\section*{Electrostatic spring softening along the equilibrium path}

\subsection*{Problem}

A piston micromirror is a conducting plate that hangs on springs above a fixed electrode and moves along its own normal. A constant voltage between plate and electrode displaces it statically by $x$.

\begin{enumerate}
\item[(a)] Derive the force on the plate at fixed voltage.
\item[(b)] Find the equilibrium path and the largest voltage on it.
\item[(c)] Find the small-signal stiffness as a function of $x$.
\item[(d)] Find the frequency of small oscillations and decide the stability of each equilibrium.
\item[(e)] Check the stiffness by two other routes.
\item[(f)] Express displacement and frequency through the voltage.
\item[(g)] Evaluate the results for a model aluminium mirror that shifts the phase of reflected light by $\pi$.
\end{enumerate}

\subsection*{Premises and conventions}

SI units are used. The instantaneous displacement $z$ is measured from the rest position at zero voltage. Displacements and forces count as positive towards the electrode. The gap at rest is $g$, so the instantaneous gap is $g-z$, with $z<g$. The letter $x$ is reserved for an equilibrium value of $z$. A dot denotes a time derivative, and a prime a derivative with respect to $z$ at fixed voltage.

\begin{enumerate}
\item[P1.] The plate is rigid, has mass $m$ and area $A$, and stays parallel to an electrode of the same area.
\item[P2.] The suspension is massless and linear. It exerts the force $-kz$ with a constant $k>0$. There is no damping, and no force acts besides this one and the electrostatic force.
\item[P3.] The gap is a vacuum. The field is electrostatic at each instant, uniform between the plates and zero outside them.
\item[P4.] An ideal source holds the voltage at a constant value $V\ge 0$, also while the plate moves.
\end{enumerate}

By P1 and P2 the natural frequency at zero voltage is
\begin{equation}
f_0=\frac{1}{2\pi}\sqrt{\frac{k}{m}} .
\label{eq:f0}
\end{equation}
By P3 the field strength is $V/(g-z)$. Gauss's law then gives the charge $Q=\varepsilon_0AV/(g-z)$, so the capacitance is
\begin{equation}
C(z)=\frac{Q}{V}=\frac{\varepsilon_0A}{g-z} .
\label{eq:C}
\end{equation}

\subsection*{(a) Force at fixed voltage}

Let the plate move by $dz$ at constant $V$. The charge changes by $dQ=V\,dC$. The source drives this charge through the potential difference $V$ and so does the work $V\,dQ=V^2\,dC$. The field energy $\tfrac12CV^2$ rises by $\tfrac12V^2\,dC$. By conservation of energy, the rest is the work $F_e\,dz$ that the field does on the plate:
\begin{equation}
V^2\,dC=\tfrac12V^2\,dC+F_e\,dz .
\end{equation}
Solving for the force and inserting \eqref{eq:C} gives
\begin{equation}
F_e(z)=\tfrac12V^2C'(z)=\frac{\varepsilon_0AV^2}{2(g-z)^2} .
\label{eq:Fe}
\end{equation}
For $V>0$ this force is attractive and grows as the gap closes. Newton's second law reads
\begin{equation}
m\ddot z=-kz+F_e(z)=-U'(z),
\label{eq:motion}
\end{equation}
with the potential
\begin{equation}
U(z)=\tfrac12kz^2-\frac{\varepsilon_0AV^2}{2(g-z)} .
\label{eq:U}
\end{equation}
The electrical term in $U$ is $-\tfrac12CV^2$. It is the sum of the field energy $+\tfrac12CV^2$ and the energy $-QV=-CV^2$ of the source. Multiplying \eqref{eq:motion} by $\dot z$ shows that $\tfrac12m\dot z^2+U$ is conserved.

\subsection*{(b) Equilibrium path}

At an equilibrium $z=x$ the spring balances the attraction:
\begin{equation}
kx=F_e(x)=\frac{\varepsilon_0AV^2}{2(g-x)^2} .
\label{eq:balance}
\end{equation}
The right side is not negative, so every equilibrium lies in $0\le x<g$. The condition is cubic in $x$ but linear in $V^2$. We therefore take $x$ as the parameter of the path and solve for the voltage $V_{\mathrm{eq}}$ that holds the plate there:
\begin{equation}
V_{\mathrm{eq}}^2(x)=\frac{2k}{\varepsilon_0A}\,x\,(g-x)^2 .
\label{eq:path}
\end{equation}
The product rule gives the slope
\begin{equation}
\frac{dV_{\mathrm{eq}}^2}{dx}
=\frac{2k}{\varepsilon_0A}\left[(g-x)^2-2x(g-x)\right]
=\frac{2k}{\varepsilon_0A}\,(g-x)(g-3x).
\label{eq:slope}
\end{equation}
Thus $V_{\mathrm{eq}}^2$ rises from zero at $x=0$ to a maximum at $x=g/3$ and falls back towards zero as $x\to g$. The maximum defines the pull-in point,
\begin{equation}
x_P=\frac g3,\qquad V_P=\sqrt{\frac{8kg^3}{27\,\varepsilon_0A}} .
\label{eq:pullin}
\end{equation}
For $0<V<V_P$ there are two equilibria, one on each side of $g/3$. They merge at $V=V_P$, and for $V>V_P$ there is none. In the last case the net force on the plate,
\begin{equation}
F_e(z)-kz=\frac{\varepsilon_0A}{2(g-z)^2}\left[V^2-V_{\mathrm{eq}}^2(z)\right],
\end{equation}
is positive throughout $0\le z<g$, so a plate released from rest there is pulled to the electrode.

\subsection*{(c) Small-signal stiffness}

Put $z=x+y$, where $y(t)$ is the departure from equilibrium, and let $\eta=y/(g-x)$, so that $\eta<1$. Since $g-z=(g-x)(1-\eta)$ and $V$ is constant by P4, equation \eqref{eq:Fe} becomes
\begin{equation}
F_e(x+y)=\frac{F_e(x)}{(1-\eta)^2}
=F_e(x)\left[1+2\eta+\frac{\eta^2(3-2\eta)}{(1-\eta)^2}\right].
\label{eq:expand}
\end{equation}
The second form follows from the identity $(1+2\eta)(1-\eta)^2=1-3\eta^2+2\eta^3$. Insert it into \eqref{eq:motion}. The constant terms $-kx$ and $F_e(x)$ cancel by \eqref{eq:balance}, which leaves
\begin{equation}
m\ddot y=-(k-k_e)\,y+N(y),
\label{eq:ymotion}
\end{equation}
where
\begin{equation}
k_e=\frac{2F_e(x)}{g-x}=\frac{\varepsilon_0AV^2}{(g-x)^3},
\qquad
N(y)=kx\,\frac{\eta^2(3-2\eta)}{(1-\eta)^2} .
\label{eq:ke}
\end{equation}
The remainder $N$ is of second order in $y$. The small-signal stiffness is defined as the restoring force per unit departure in the limit $y\to0$, at fixed voltage:
\begin{equation}
k_{\mathrm{eff}}=U''(x)=k-k_e .
\label{eq:def}
\end{equation}
The electrical part enters with a minus sign because a step towards the electrode increases the attraction, and the added force points along the step.

The voltage in $k_e$ is tied to $x$ by the equilibrium condition. This condition holds at $x$ and not at the displaced position $x+y$, so it is inserted after the expansion in $y$. Replacing $F_e(x)$ by $kx$ in \eqref{eq:ke} gives
\begin{equation}
k_e=\frac{2kx}{g-x} ,
\label{eq:kex}
\end{equation}
and hence $k_{\mathrm{eff}}=k\,[(g-x)-2x]/(g-x)$, that is,
\begin{equation}
\boxed{\,k_{\mathrm{eff}}=k\,\frac{g-3x}{g-x}\,}
\label{eq:keff}
\end{equation}
Area, permittivity and voltage have dropped out, and the ratio $k_{\mathrm{eff}}/k$ is fixed by $x/g$. Its derivative along the path is
\begin{equation}
\frac{d}{dx}\,\frac{g-3x}{g-x}
=\frac{-3(g-x)+(g-3x)}{(g-x)^2}
=-\frac{2g}{(g-x)^2}<0 .
\label{eq:mono}
\end{equation}
The stiffness therefore falls monotonically from $k$ at $x=0$, passes through zero at $x=g/3$ and is negative beyond that point.

\subsection*{(d) Frequency and stability}

\paragraph{Small oscillations.} To first order in $y$, equation \eqref{eq:ymotion} is $m\ddot y+k_{\mathrm{eff}}\,y=0$. For $0\le x<g/3$ the stiffness is positive, and the solution is $y=a\cos(2\pi ft+\varphi)$, with amplitude $a$, phase $\varphi$ and $(2\pi f)^2=k_{\mathrm{eff}}/m$. Dividing by $(2\pi f_0)^2=k/m$ and using \eqref{eq:keff} gives
\begin{equation}
\boxed{\,f=f_0\sqrt{\frac{g-3x}{g-x}}\,}\qquad 0\le x<\frac g3 .
\label{eq:f}
\end{equation}
By \eqref{eq:mono} the frequency falls monotonically from $f_0$, and it tends to zero as $x\to g/3$.

\paragraph{Meaning of ``small''.} For $|\eta|\ll1$ the remainder in \eqref{eq:ke} has the leading term $3kx\eta^2$. The ratio of this term to the linear force is
\begin{equation}
\rho=\frac{3kx\eta^2}{|k_{\mathrm{eff}}\,y|}
=\frac{3x\,|y|}{(g-x)\,|g-3x|} .
\label{eq:rho}
\end{equation}
Equation \eqref{eq:f} thus rests on P1 to P4 together with $a\ll g-x$ and $\rho\ll1$ at $|y|=a$. The second condition narrows the range of amplitudes to zero as $x\to g/3$. The vanishing of $f$ is therefore a statement about two limits taken in order: first $a\to0$, then $x\to g/3$.

\paragraph{Stability.} Stability can be decided without linearising. By \eqref{eq:balance}, $\tfrac12\varepsilon_0AV^2=kx(g-x)^2$. Inserting this into \eqref{eq:U} gives
\begin{equation}
\begin{aligned}
U(x+y)-U(x)
&=kxy+\tfrac12ky^2-\frac{kx(g-x)\,y}{g-x-y}\\
&=\tfrac12ky^2-\frac{kxy^2}{g-x-y}
=\tfrac12ky^2\,\frac{g-3x-y}{g-x-y} .
\end{aligned}
\label{eq:well}
\end{equation}
The denominator is the instantaneous gap and is positive. There are three cases.

For $x<g/3$ the difference \eqref{eq:well} is positive for every nonzero $y$ below $g-3x$. The equilibrium is a strict local minimum of the potential of a conservative system, and it is stable by the Lagrange--Dirichlet theorem.

For $x>g/3$ the difference is negative for small nonzero $y$, so the equilibrium is a maximum. The linearised equation has the solutions $e^{\pm\gamma t}$ with
\begin{equation}
\gamma=2\pi f_0\sqrt{\frac{3x-g}{g-x}} ,
\end{equation}
and the growing solution makes the equilibrium unstable.

For $x=g/3$ the linear force vanishes and \eqref{eq:ymotion} reduces to $m\ddot y=N(y)$. By \eqref{eq:ke}, $N$ is positive for every nonzero $\eta<1$. A plate released from rest at any $y>0$ accelerates towards the electrode, so this equilibrium is unstable too. The stable part of the path is $0\le x<g/3$.

\subsection*{(e) Two checks}

\paragraph{Through the charge.} With $Q=CV$ and \eqref{eq:C}, the force \eqref{eq:Fe} can be written as
\begin{equation}
F_e=\frac{Q^2}{2\varepsilon_0A} ,
\end{equation}
in which the gap does not appear. The force changes during the motion because the charge changes. At fixed voltage and to first order in $y$,
\begin{equation}
\frac{\delta F_e}{F_e}=2\,\frac{\delta Q}{Q}=2\,\frac{\delta C}{C}=\frac{2y}{g-x} .
\end{equation}
With $F_e=kx$ this gives $\delta F_e=2kxy/(g-x)$, in agreement with \eqref{eq:kex}. The softening is thus carried by the charge that the source supplies and takes back in each cycle, and this is where P4 enters.

\paragraph{Through the slope of the path.} The balance \eqref{eq:balance} holds at every point of the path. Differentiate it with respect to $x$, with $V^2=V_{\mathrm{eq}}^2(x)$ now varying as well:
\begin{equation}
k=\frac{\varepsilon_0AV_{\mathrm{eq}}^2}{(g-x)^3}
+\frac{\varepsilon_0A}{2(g-x)^2}\,\frac{dV_{\mathrm{eq}}^2}{dx} .
\end{equation}
The first term on the right is $k_e$. By \eqref{eq:def},
\begin{equation}
k_{\mathrm{eff}}=\frac{\varepsilon_0A}{2(g-x)^2}\,\frac{dV_{\mathrm{eq}}^2}{dx} .
\label{eq:fold}
\end{equation}
Inserting \eqref{eq:slope} reproduces \eqref{eq:keff}. The prefactor in \eqref{eq:fold} is positive, so the stiffness has the sign of the slope of the path. The maximum of the voltage and the zero of the frequency are one and the same condition.

\subsection*{(f) Dependence on the voltage}

Let $u=x/g$ and $v=V/V_P$. Dividing \eqref{eq:path} by $V_P^2$ from \eqref{eq:pullin} gives
\begin{equation}
v^2=\tfrac{27}{4}\,u\,(1-u)^2 .
\label{eq:scaled}
\end{equation}
Substitute $u=\tfrac43\sin^2\theta$, which maps $0\le\theta<\pi/6$ one to one onto the stable range $0\le u<1/3$. The triple-angle formula for the sine turns \eqref{eq:scaled} into
\begin{equation}
v^2=\left(3\sin\theta-4\sin^3\theta\right)^2=\sin^2 3\theta .
\end{equation}
Since $0\le3\theta<\pi/2$ and $v\ge0$, the stable root is
\begin{equation}
x=\tfrac43\,g\sin^2\theta,\qquad \theta=\tfrac13\arcsin v .
\label{eq:root}
\end{equation}
For $0<v<1$, the identities $\cos3\theta=\cos\theta\,(1-4\sin^2\theta)$ and $\sin3\theta=\sin\theta\,(3-4\sin^2\theta)$ bring \eqref{eq:f} into the form
\begin{equation}
\frac{f^2}{f_0^2}
=\frac{3\,(1-4\sin^2\theta)}{3-4\sin^2\theta}
=\frac{3\tan\theta}{\tan3\theta}
=3\tan\theta\;\frac{\sqrt{1-v^2}}{v} .
\label{eq:fv}
\end{equation}

At low voltage, \eqref{eq:scaled} gives $u=\tfrac4{27}v^2+O(v^4)$, while \eqref{eq:f} gives $f/f_0=1-u+O(u^2)$. The frequency shift therefore starts quadratically in the voltage:
\begin{equation}
\frac{f}{f_0}=1-\frac{4}{27}\,v^2+O(v^4).
\end{equation}
As $v\to1$ from below, $\theta\to\pi/6$ and $3\tan\theta/v\to\sqrt3$. Then \eqref{eq:fv} gives
\begin{equation}
\frac{f}{f_0}\sim\left[3\,(1-v^2)\right]^{1/4},
\end{equation}
where $\sim$ means that the ratio of the two sides tends to one. The frequency vanishes as the square root of $g/3-x$, but as the fourth root of $V_P-V$, because the path has a quadratic maximum at pull-in.

The frequency ratio $f/f_0$ of \eqref{eq:fv} is plotted against $v=V/V_P$ together with its two limiting forms, which both lie above it; in these variables the curves are the same for every mirror that obeys P1 to P4. The frequency falls slowly over most of the voltage range and reaches $f_0/2$ only at $v$ = 0.987, so half of the whole drop takes place in the narrow interval between this value and pull-in.

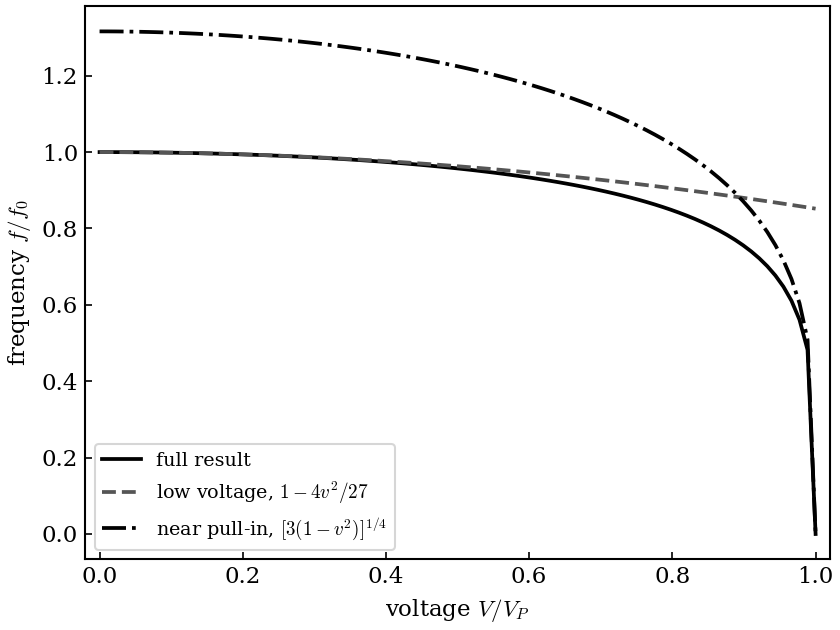

\subsection*{(g) Numerical illustration: an aluminium piston mirror}

\paragraph{Model.} The dimensions and the mass are assumed parameters, and the results belong to this model. We assume a square mirror of side 100~$\mu$m and mass 5 × 10⁻¹¹~kg, with a gap $g$ of 2~$\mu$m. It hangs on four aluminium beams, each of assumed length $L$ = 100~$\mu$m, width $b$ = 4~$\mu$m and thickness $h$ = 1~$\mu$m, the thickness being measured along the motion. Each beam is taken as a massless Euler--Bernoulli beam, cut from a single crystal with its axis along $[100]$. It is clamped at the anchor, keeps zero slope at the mirror and carries no axial force.

\paragraph{Young's modulus.} The compiled room-temperature elastic constants of aluminium, as listed by Blaschke, are $C_{11}$ = 106.75~GPa and $C_{12}$ = 60.41~GPa. Under uniaxial stress along $[100]$, let $e_1$ be the axial strain and $e_2$ each of the two equal transverse strains. Zero transverse stress requires $C_{12}e_1+(C_{11}+C_{12})e_2=0$. The axial stress is $C_{11}e_1+2C_{12}e_2=Ee_1$, so that
\begin{equation}
E=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}} ,
\end{equation}
which is 63.1~GPa.

\paragraph{Spring constant.} Let $s$ be the distance from the anchor. With no load along the beam, the deflection $w(s)$ obeys $d^4w/ds^4=0$ and is a cubic. The conditions $w(0)=0$, $w(L)=z$ and zero slope at both ends give $w=z\,(3s^2/L^2-2s^3/L^3)$. With the second moment of area $I=bh^3/12$, the bending energy of the four beams is
\begin{equation}
4\cdot\frac{EI}{2}\int_0^L\left(\frac{d^2w}{ds^2}\right)^2ds=\frac{24EI}{L^3}\,z^2 .
\end{equation}
Equating this to $\tfrac12kz^2$ gives
\begin{equation}
k=\frac{48EI}{L^3}=\frac{4Ebh^3}{L^3} ,
\end{equation}
which is 1.009~N/m. Equation \eqref{eq:f0} then gives $f_0$ = 22.6~kHz, and \eqref{eq:pullin} gives $V_P$ = 5.20~V at $x_P$ = 667~nm.

\paragraph{Along the path.} Equations \eqref{eq:scaled}, \eqref{eq:keff} and \eqref{eq:f} give the following values. The last row is the limit at pull-in.

\begin{center}
\begin{tabular}{ccccc}
\hline
$x/g$ & $x$ (nm) & $V$ (V) & $k_{\mathrm{eff}}/k$ & $f$ (kHz)\\
\hline
0 & 0 & 0 & 1 & 22.6 \\
1/12 & 167 & 3.57 & 0.818 & 20.5 \\
1/6 & 333 & 4.59 & 0.600 & 17.5 \\
1/4 & 500 & 5.06 & 0.333 & 13.1 \\
3/10 & 600 & 5.18 & 0.143 & 8.55 \\
1/3 & 667 & 5.20 & 0 & 0 \\
\hline
\end{tabular}
\end{center}

\paragraph{Operating point.} Light of wavelength $\lambda$ = 1550~nm falls normally on the face of the mirror that is turned away from the electrode. A displacement $x$ lengthens its round trip by $2x$ and shifts its phase by $4\pi x/\lambda$. A shift of $\pi$ requires $x=\lambda/4$, which is 387.5~nm. Then $x/g$ = 0.194, which is below $1/3$, so the equilibrium is stable. By \eqref{eq:path} the bias is 4.79~V, or 0.922 of the pull-in voltage.

At this bias \eqref{eq:ke} gives $k_e$ = 0.485~N/m. The difference $k-k_e$ and the closed form \eqref{eq:keff} both give $k_{\mathrm{eff}}$ = 0.524~N/m. For an amplitude $a$ of 10~nm, the ratio $a/(g-x)$ is 0.62\,\% and the ratio $\rho$ of \eqref{eq:rho} is 0.86\,\%, so both small-signal conditions are met. By \eqref{eq:f} the biased model mirror oscillates at $f$ = 16.3~kHz, which is 0.721 of its unbiased frequency of 22.6~kHz.